\section{Premises and conventions}

We set $\hbar=c=1$; formulas in which $c$ is written are in ordinary units. The metric is $g=\mathrm{diag}(1,-1,-1,-1)$. A four-momentum is $p=(\varepsilon,\mathbf p)$, and
\begin{equation}
p\cdot p'=\varepsilon\varepsilon'-\mathbf p\cdot\mathbf p',\qquad p^2=p\cdot p .
\end{equation}
Mass means rest mass. The electron has mass $m>0$ and charge $-e$, with $e>0$. A pair is one electron and one positron. Photon energies are written $E$.

\begin{enumerate}
\item[(P1)] Before and after the reaction the particles are free, and no external field acts. A particle of mass $m_i$ is on its mass shell with positive energy: $p_i^2=m_i^2$, $\varepsilon_i>0$. A bound system counts as one particle, whose mass is the sum of the masses of its parts minus the binding energy.
\item[(P2)] A photon has mass zero. Its four-momentum is $k=E(1,\mathbf n)$, with $E>0$ and $|\mathbf n|=1$.
\item[(P3)] Total four-momentum and total electric charge are conserved.
\item[(P4)] Four-momenta transform as four-vectors under proper orthochronous Lorentz transformations. Their scalar products are therefore the same in all inertial frames.
\item[(P5)] The electron obeys the Dirac equation. Positron states are the charge conjugates of its negative-frequency solutions.
\end{enumerate}

A reaction is called \emph{allowed} if, for the given initial momenta, there are final momenta that satisfy (P1)--(P3). Otherwise it is \emph{forbidden}. The \emph{threshold} is the least projectile energy at which it is allowed. These definitions concern the existence of final momenta and assign no rate to a reaction.

\section{The mass shell of the positron}

In a real four-potential $A_\mu$, introduced here to identify the sign of the charge, the Dirac equation of the electron is
\begin{equation}
\left[\gamma^\mu(i\partial_\mu+eA_\mu)-m\right]\psi=0,\qquad
\gamma^\mu\gamma^\nu+\gamma^\nu\gamma^\mu=2g^{\mu\nu}.
\label{eq:dirac}
\end{equation}
We use the Dirac representation, in which $\gamma^0$, $\gamma^1$, $\gamma^3$ are real and $\gamma^2$ is imaginary. The three real matrices anticommute with $\gamma^2$, and $\gamma^{2*}=-\gamma^2$. Hence, for all four values of the index,
\begin{equation}
\gamma^2\gamma^{\mu*}=-\gamma^\mu\gamma^2 .
\label{eq:gammaconj}
\end{equation}
The complex conjugate of \eqref{eq:dirac} is $[\gamma^{\mu*}(-i\partial_\mu+eA_\mu)-m]\psi^*=0$. Multiply it from the left by $i\gamma^2$ and move $\gamma^2$ to the right with \eqref{eq:gammaconj}:
\begin{equation}
\left[\gamma^\mu(i\partial_\mu-eA_\mu)-m\right]\psi_c=0,\qquad \psi_c=i\gamma^2\psi^* .
\end{equation}
The conjugate field has the opposite charge and the same mass.

Now put $A_\mu=0$. The plane waves $u\,e^{-ip\cdot x}$ and $v\,e^{ip\cdot x}$, both with $\varepsilon>0$, have positive and negative frequency respectively. They solve \eqref{eq:dirac} if $(\gamma^\mu p_\mu-m)u=0$ and $(\gamma^\mu p_\mu+m)v=0$. The anticommutation relation gives
\begin{equation}
(\gamma^\mu p_\mu\pm m)(\gamma^\nu p_\nu\mp m)=p^2-m^2 ,
\end{equation}
so a nonzero $u$ or $v$ requires $p^2=m^2$. The conjugate of the negative-frequency wave is $i\gamma^2v^*e^{-ip\cdot x}$, a wave of positive energy $\varepsilon$ and momentum $\mathbf p$. By (P5) the positron thus has charge $+e$ and lies on the same mass shell as the electron. Creating a pair leaves the total charge unchanged and adds $2m$ to the sum of the masses.

\section{The invariant-mass criterion}

For a set of particles define the total four-momentum and its square,
\begin{equation}
P=\sum_i p_i=(\mathcal E,\mathbf P),\qquad s=P^2=\mathcal E^2-|\mathbf P|^2 .
\end{equation}
By (P3), $s$ is the same before and after the reaction. By (P4), it may be evaluated in any inertial frame. We determine which values of $s$ a given final state can have.

\subsection*{Two momenta}

For two particles obeying (P1), with masses $m_i,m_j\ge0$,
\begin{equation}
p_i\cdot p_j\ge m_im_j .
\label{eq:lemma}
\end{equation}
To prove this, insert $\varepsilon^2=m^2+|\mathbf p|^2$ for each particle and expand:
\begin{equation}
(\varepsilon_i\varepsilon_j)^2-\left(|\mathbf p_i||\mathbf p_j|+m_im_j\right)^2
=\left(m_i|\mathbf p_j|-m_j|\mathbf p_i|\right)^2\ge0 .
\end{equation}
Both energies are positive, so we may take the square root and obtain $\varepsilon_i\varepsilon_j\ge|\mathbf p_i||\mathbf p_j|+m_im_j$. The Cauchy--Schwarz inequality gives $\mathbf p_i\cdot\mathbf p_j\le|\mathbf p_i||\mathbf p_j|$. Subtracting the second inequality from the first proves \eqref{eq:lemma}.

For positive masses, equality in \eqref{eq:lemma} requires equality in both steps. Then $m_i|\mathbf p_j|=m_j|\mathbf p_i|$, and the momenta point the same way or both vanish. Together these say $\mathbf p_i/m_i=\mathbf p_j/m_j$: the two particles have the same velocity.

\subsection*{Necessary condition}

Let the final particles have masses $m_1,\dots,m_n$ with sum $M_f$. Square their total four-momentum and apply \eqref{eq:lemma} to each cross term:
\begin{equation}
s=\sum_i m_i^2+2\sum_{i<j}p_i\cdot p_j
\ \ge\ \sum_i m_i^2+2\sum_{i<j}m_im_j=M_f^2 .
\label{eq:necessary}
\end{equation}
This holds whether or not the final state contains photons. If all masses are positive, equality holds if and only if all particles share one velocity. In that case $p_i/m_i$ is the same four-vector for every $i$, and summing over $i$ fixes it:
\begin{equation}
p_i=\frac{m_i}{M_f}\,P\qquad\text{for } s=M_f^2 .
\label{eq:share}
\end{equation}

\subsection*{Sufficient condition}

Let $n\ge2$, let all final masses be positive, and let the initial state have $s\ge M_f^2$. Then $|\mathbf P|<\mathcal E$, so a boost along $\mathbf P$ with speed and Lorentz factor
\begin{equation}
V=\frac{|\mathbf P|}{\mathcal E},\qquad \Gamma=\frac1{\sqrt{1-V^2}}=\frac{\mathcal E}{\sqrt s}
\label{eq:cm}
\end{equation}
exists. It takes the total momentum to $\Gamma(|\mathbf P|-V\mathcal E)=0$ and the total energy to $\Gamma(\mathcal E-V|\mathbf P|)=\sqrt s$. This is the centre-of-momentum frame.

In this frame give particles 1 and 2 opposite momenta of magnitude $\kappa$, and leave the others at rest. The total momentum vanishes, and the total energy is
\begin{equation}
W(\kappa)=\sqrt{m_1^2+\kappa^2}+\sqrt{m_2^2+\kappa^2}+\sum_{i>2}m_i .
\end{equation}
The function $W$ is continuous, equals $M_f$ at $\kappa=0$, and grows without bound. By the intermediate value theorem, $W(\kappa)=\sqrt s$ for some $\kappa\ge0$. Boosting back gives final momenta that are on shell, have positive energies and add up to $P$.

Thus a charge-conserving reaction into two or more massive particles is allowed if and only if
\begin{equation}
\boxed{\,s\ge M_f^2\,}
\label{eq:criterion}
\end{equation}
Adding photons to the final state leaves $M_f$ unchanged, so by \eqref{eq:necessary} it cannot lower a threshold.

\section{Kinematic prohibitions}

\subsection*{A lone photon}

For $\gamma\to e^-e^+$ the initial state has $s=k^2=0$, while $M_f^2=4m^2>0$. Condition \eqref{eq:necessary} fails at every photon energy, and the reaction is forbidden.

The obstruction can be expressed as a missing momentum. Suppose the pair takes the whole energy $E\ge2m$. Its invariant mass is at least $2m$, so its momentum is at most $\sqrt{E^2-4m^2}$. The photon brings momentum $E$, and the difference is at least
\begin{equation}
E-\sqrt{E^2-4m^2}=\frac{4m^2}{E+\sqrt{E^2-4m^2}}>0 .
\end{equation}
This bound decreases with $E$ but vanishes at no finite energy.

Two consequences follow. First, any number of photons with a common direction $\mathbf n$ have $P=(\sum_iE_i)(1,\mathbf n)$ and hence $s=0$; they cannot create a pair either. Second, the equation $k=p_1+p_2$ does not depend on which side is the initial state. A free pair therefore cannot annihilate into a single photon.

\subsection*{A lone electron}

For $e^-\to e^-e^-e^+$ the initial state has $s=m^2$ whatever its kinetic energy, while $M_f^2=9m^2$. The reaction is forbidden. In the rest frame of the electron the available energy is $m$ and the final state needs at least $3m$; by (P4) no change of frame alters the verdict.

More generally, a lone particle of mass $M$ that survives with the same mass cannot emit a pair, because $M^2<(M+2m)^2$. A photon or an electron thus needs a collision partner to raise $s$.

\section{A photon on a massive target}

\subsection*{The threshold}

Consider
\begin{equation}
\gamma+X\to X+e^-+e^+ ,
\label{eq:reaction}
\end{equation}
where the target $X$ has mass $M>0$ before and after the reaction. Let $p$ be its initial four-momentum. Since $k^2=0$ and $p^2=M^2$,
\begin{equation}
s=(k+p)^2=M^2+2\,k\cdot p,\qquad M_f=M+2m .
\end{equation}
Criterion \eqref{eq:criterion} reads $M^2+2\,k\cdot p\ge M^2+4mM+4m^2$, that is,
\begin{equation}
k\cdot p\ge2m(M+m).
\label{eq:covariant}
\end{equation}
This form holds in every inertial frame. For a target at rest, $p=(M,\mathbf 0)$ and $k\cdot p=ME$. Divide by $M$ and restore $c$: the reaction is allowed if and only if
\begin{equation}
\boxed{\,E\ge E_{\mathrm{th}}=2mc^2\left(1+\frac mM\right)}
\label{eq:threshold}
\end{equation}

The threshold falls monotonically as $M$ increases. It exceeds $2mc^2$ for every finite $M$ and tends to $2mc^2$ as $M\to\infty$. For a free electron at rest, $M=m$, and
\begin{equation}
E_{\mathrm{th}}=4mc^2\qquad(\gamma+e^-\to e^-+e^-+e^+).
\label{eq:triplet}
\end{equation}
The charge of the target does not enter \eqref{eq:threshold}. The charge-conjugate reaction on a positron therefore has the same threshold.

\subsection*{The final state at threshold}

At $E=E_{\mathrm{th}}$ we have $\sqrt s=M+2m$, and the three final particles share one velocity, directed along $\mathbf n$. Insert $\mathcal E=E_{\mathrm{th}}+M$ and $|\mathbf P|=E_{\mathrm{th}}$ in \eqref{eq:cm}:
\begin{equation}
V=\frac{E_{\mathrm{th}}}{E_{\mathrm{th}}+M},\qquad
\Gamma=\frac{E_{\mathrm{th}}+M}{M+2m}=1+\frac{2m^2}{M(M+2m)} .
\label{eq:velocity}
\end{equation}
By \eqref{eq:share} the momentum is divided in proportion to the masses, so the target receives
\begin{equation}
q_{\mathrm{th}}=\frac{M}{M+2m}\,E_{\mathrm{th}} .
\label{eq:qth}
\end{equation}
A particle of mass $m_i$ has kinetic energy $m_i(\Gamma-1)$. For the target and for each member of the pair this gives
\begin{equation}
K_X=\frac{2m^2}{M+2m},\qquad K_e=\frac{2m^3}{M(M+2m)} .
\label{eq:kinetic}
\end{equation}
Their sum is
\begin{equation}
K_X+2K_e=\frac{2m^2}{M+2m}\left(1+\frac{2m}M\right)=\frac{2m^2}{M}=E_{\mathrm{th}}-2m .
\label{eq:excess}
\end{equation}
The excess of the threshold over the rest energy of the pair is thus the kinetic energy of the common motion, which momentum conservation imposes. For an electron target $V=4/5$ and $\Gamma=5/3$. Half of the photon energy $4m$ then becomes rest energy, and each of the three particles has kinetic energy $2m/3$.

\subsection*{Recoil at and above threshold}

We now find the momenta that the target can take up, working in its initial rest frame. Let its final four-momentum be $(M+K,\mathbf q)$, with $q=|\mathbf q|$ and with $\theta$ the angle between $\mathbf q$ and $\mathbf n$. The mass shell gives
\begin{equation}
q^2=K^2+2MK .
\label{eq:shell}
\end{equation}
By (P3) the pair has four-momentum $(E-K,\,E\mathbf n-\mathbf q)$. Call its invariant mass $w$; by \eqref{eq:necessary}, $w\ge2m$. Squaring and using \eqref{eq:shell},
\begin{equation}
\begin{aligned}
w^2&=(E-K)^2-\left(E^2-2Eq\cos\theta+q^2\right)\\
&=2E(q\cos\theta-K)-2MK .
\end{aligned}
\label{eq:pairmass}
\end{equation}
Since $w^2>0$, we need $q\cos\theta>K\ge0$. The target must recoil, and it recoils into the forward hemisphere.

Define $y=q-K$. It is positive, and it is less than $M$ because $q<M+K$. Substituting $q=y+K$ in \eqref{eq:shell} gives $y^2+2yK=2MK$, so
\begin{equation}
K=\frac{y^2}{2(M-y)},\qquad q=y+\frac{y^2}{2(M-y)},\qquad 0<y<M .
\label{eq:param}
\end{equation}
Both increase with $y$. With $\cos\theta\le1$ and $w\ge2m$, equation \eqref{eq:pairmass} becomes $Ey\ge2m^2+MK$, or
\begin{equation}
E\ge f(y)=\frac{2m^2}{y}+\frac{My}{2(M-y)} .
\label{eq:f}
\end{equation}
Subtract $E_{\mathrm{th}}$ and bring the terms to a common denominator. The numerator is a perfect square:
\begin{equation}
f(y)-E_{\mathrm{th}}=\frac{\left[(M+2m)y-2mM\right]^2}{2My(M-y)} .
\end{equation}
Hence the minimum of $f$ is $E_{\mathrm{th}}$, reached at $y=2mM/(M+2m)$. There \eqref{eq:param} gives $K=K_X$. This recovers \eqref{eq:threshold} and the recoil energy in \eqref{eq:kinetic} without a change of frame.

For $E>E_{\mathrm{th}}$, multiply \eqref{eq:f} by the positive quantity $2y(M-y)$:
\begin{equation}
(M+2E)\,y^2-2(ME+2m^2)\,y+4m^2M\le0 .
\end{equation}
So $y$ lies between the two roots
\begin{equation}
y_\pm=\frac{ME+2m^2\pm M\sqrt{(E-E_{\mathrm{th}})(E-E_{\mathrm{th}}+4m)}}{M+2E} .
\label{eq:roots}
\end{equation}
Both roots lie between $0$ and $M$, since $f$ diverges at both ends of that interval and has its minimum below $E$. Both are attained, with $\theta=0$ and $w=2m$, because the energy left for the pair, $E-K=2m^2/y_\pm+y_\pm/2$, is positive. Inserting $y_\pm$ in \eqref{eq:param} gives the least and the greatest recoil. The interval shrinks to a point as $E\to E_{\mathrm{th}}$.

\subsection*{A target that is excited or broken up}

Let the target, initially at rest, end as one or more massive particles whose masses add up to $M+\Delta$, with $\Delta\ge0$. The initial value $s=M^2+2ME$ is unchanged, and $M_f=M+\Delta+2m$. Criterion \eqref{eq:criterion} gives
\begin{equation}
E\ge\frac{(M+\Delta+2m)^2-M^2}{2M}
=(2m+\Delta)\left(1+\frac{2m+\Delta}{2M}\right).
\label{eq:inelastic}
\end{equation}
For $\Delta=0$ this is \eqref{eq:threshold}. For the breakup of a bound system into its parts, $\Delta$ is the binding energy. By (P1) the mass $M$ in this formula is that of the whole system, so \eqref{eq:triplet} is a statement about a free electron.

\subsection*{A moving target}

Let the target of reaction \eqref{eq:reaction} move with speed $\beta<1$ at an angle $\vartheta$ to the photon direction. Its energy is $M/\sqrt{1-\beta^2}$, and its momentum is $\beta$ times this, so
\begin{equation}
k\cdot p=\frac{ME\,(1-\beta\cos\vartheta)}{\sqrt{1-\beta^2}} .
\end{equation}
The covariant condition \eqref{eq:covariant} becomes
\begin{equation}
E\ge E_{\mathrm{th}}\,\frac{\sqrt{1-\beta^2}}{1-\beta\cos\vartheta} .
\end{equation}
At fixed speed the right side is least for a head-on collision, $\vartheta=\pi$, and greatest for a target moving along the photon direction, $\vartheta=0$. The two extreme thresholds are
\begin{equation}
E_{\mathrm{low}}=E_{\mathrm{th}}\sqrt{\frac{1-\beta}{1+\beta}},\qquad
E_{\mathrm{high}}=E_{\mathrm{th}}\sqrt{\frac{1+\beta}{1-\beta}} .
\label{eq:doppler}
\end{equation}

\section{Two photons}

Consider $\gamma+\gamma\to e^-+e^+$. The photons have energies $E_1$ and $E_2$, and $\chi$ is the angle between their directions of travel. Both are massless, so
\begin{equation}
s=2\,k_1\cdot k_2=2E_1E_2(1-\cos\chi)=4E_1E_2\sin^2\frac\chi2 .
\end{equation}
Here $M_f=2m$. By \eqref{eq:criterion}, with $c$ restored, the reaction is allowed if and only if
\begin{equation}
E_1E_2\sin^2\frac\chi2\ge m^2c^4 .
\end{equation}
For $\chi=0$ no energies satisfy this, in agreement with the prohibition for photons of a common direction. The required product is least for head-on photons, $\chi=\pi$:
\begin{equation}
\boxed{\,E_1E_2\ge m^2c^4\,}
\label{eq:headon}
\end{equation}

The condition constrains the product, so either energy may lie below $mc^2$ if the other is large enough. At the head-on threshold $\mathcal E=E_1+E_2$, $|\mathbf P|=|E_1-E_2|$ and $\sqrt s=2m$. By \eqref{eq:cm} the electron and the positron then move together with
\begin{equation}
V=\frac{|E_1-E_2|}{E_1+E_2},\qquad \Gamma=\frac{E_1+E_2}{2m} .
\end{equation}
The inequality of the arithmetic and geometric means gives $E_1+E_2\ge2\sqrt{E_1E_2}\ge2m$. The total energy takes its least value $2m$ for $E_1=E_2=m$, and the pair is then created at rest.

The prohibitions and the thresholds \eqref{eq:threshold}, \eqref{eq:triplet} and \eqref{eq:headon} hold under (P1)--(P5). Equations \eqref{eq:threshold} and \eqref{eq:triplet} require in addition a target that is initially at rest and keeps its mass.

\section{Illustration: a photon on a proton in hydrogen gas}

We assume a model gas of independent ground-state hydrogen atoms at an assumed temperature $T=300$~K. We first treat the proton as free and at rest, and then compute separately the shifts of the threshold caused by motion and by binding. These shifts are results of the model. The rest energies of the electron and the proton are $mc^2=0.510999$~MeV and $Mc^2=938.272$~MeV, so $M/m=1836.15$.

\paragraph{Free proton at rest.}
The rest energy of the pair is $2mc^2=1.021998$~MeV. Equation \eqref{eq:threshold} gives
\begin{equation}
E_{\mathrm{th}}=2mc^2\left(1+\frac mM\right)=1.022554\ \mathrm{MeV},
\end{equation}
which is higher by $2m^2c^2/M=556.6$~eV. At threshold the proton and the pair move together at $326$~km/s, by \eqref{eq:velocity}. The proton carries the momentum $1.0214$~MeV$/c$ of \eqref{eq:qth}, which is $99.89$ per cent of the photon momentum. By \eqref{eq:kinetic} its kinetic energy is $556.0$~eV, and that of each member of the pair is $0.303$~eV.

\paragraph{A photon above threshold.}
Take $E=1.5$~MeV. This photon cannot create a pair alone. It cannot do so on a free electron at rest either, since \eqref{eq:triplet} requires $2.044$~MeV. By \eqref{eq:headon}, a second photon met head-on would need at least $174$~keV. On the proton the reaction is allowed. Equations \eqref{eq:roots} and \eqref{eq:param} confine the recoil momentum to the range from $0.402$ to $2.59$~MeV$/c$, and the recoil energy to the range from $86.2$~eV to $3.58$~keV.

The range of allowed recoil opens from the single value $q_{\mathrm{th}}=1.0214$~MeV$/c$ at threshold and widens as the photon energy grows: the greatest recoil rises, while the least falls but never reaches zero. The figure shows these two limits, from \eqref{eq:roots} and \eqref{eq:param}, against $E$ for a free proton initially at rest. The vertical line marks $E=1.5$~MeV and crosses the curves at the two momenta just found.

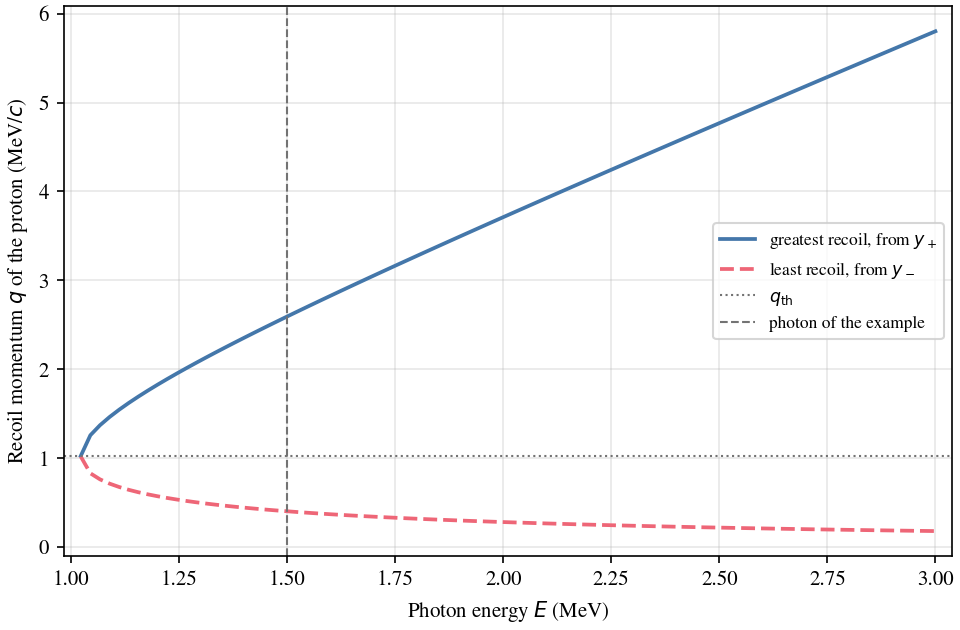

\paragraph{Thermal motion.}
Give the free proton the root-mean-square speed of a nonrelativistic Maxwell distribution, $\beta c=\sqrt{3k_BT/M}=2.73$~km/s, where $k_B$ is the Boltzmann constant. By \eqref{eq:doppler} its threshold is lowered by $9.30$~eV if it meets the photon head-on, and raised by $9.30$~eV if it moves along the photon direction.

\paragraph{Binding.}
Take the whole atom, at rest, as the target. For its binding energy use the ground-state value of the nonrelativistic Coulomb problem,
\begin{equation}
B=\frac12\,\alpha^2c^2\,\frac{mM}{m+M}=13.6\ \mathrm{eV},
\end{equation}
where $\alpha$ is the fine-structure constant. The target mass in \eqref{eq:inelastic} is then $M+m-B/c^2$. If the atom stays in its ground state, $\Delta=0$, and the threshold lies $0.303$~eV below that of the free proton. If the atom is ionised, $\Delta=B/c^2$, and the threshold lies $13.3$~eV above that of the free proton. Pair creation with ejection of the bound electron is therefore allowed for the photon of $1.5$~MeV, although the reaction on a free electron at rest is forbidden.

Each of these thermal and binding shifts is less than a thirtieth of the kinetic term \eqref{eq:excess}. In all the cases computed for the proton and the atom, the threshold is $1.023$~MeV to four figures.